Where silicon meets a metal, electrons cross both ways. A forward voltage $V$ strengthens the stream into the metal, while the stream coming back stays the same. The curves give the average velocity towards the metal of all electrons at the boundary, calculated for an ideal metal that swallows every arrival. The mass $m$ describes how electrons respond inside the crystal; $m_0$ is that of a free electron.

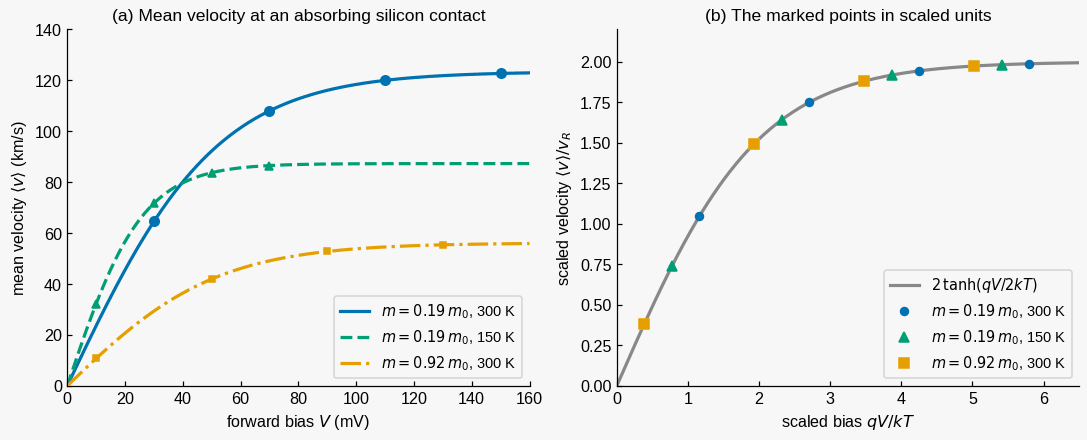

Follow the blue and teal curves on the left through their crossing. Cooling helps on one side and hurts on the other. Colder electrons move more slowly, which lowers the plateau. But voltage acts through $qV/kT$, its energy compared with the thermal energy ($q$ is the electron's charge, $k$ Boltzmann's constant, $T$ the temperature). At half the temperature, each millivolt tips the balance between the streams twice as effectively.

Measure velocity in units of $v_R=\sqrt{kT/2\pi m}$, and all three cases share the grey curve on the right.

Now predict a case that isn't drawn: the heavy mass, $0.92\,m_0$, at 150 K and 20 mV. Its $qV/kT$ matches that of the orange curve at 300 K and 40 mV. Read the velocity there, then divide by $\sqrt2$, because $v_R$ shrinks as $\sqrt T$. You should land near 26 km/s.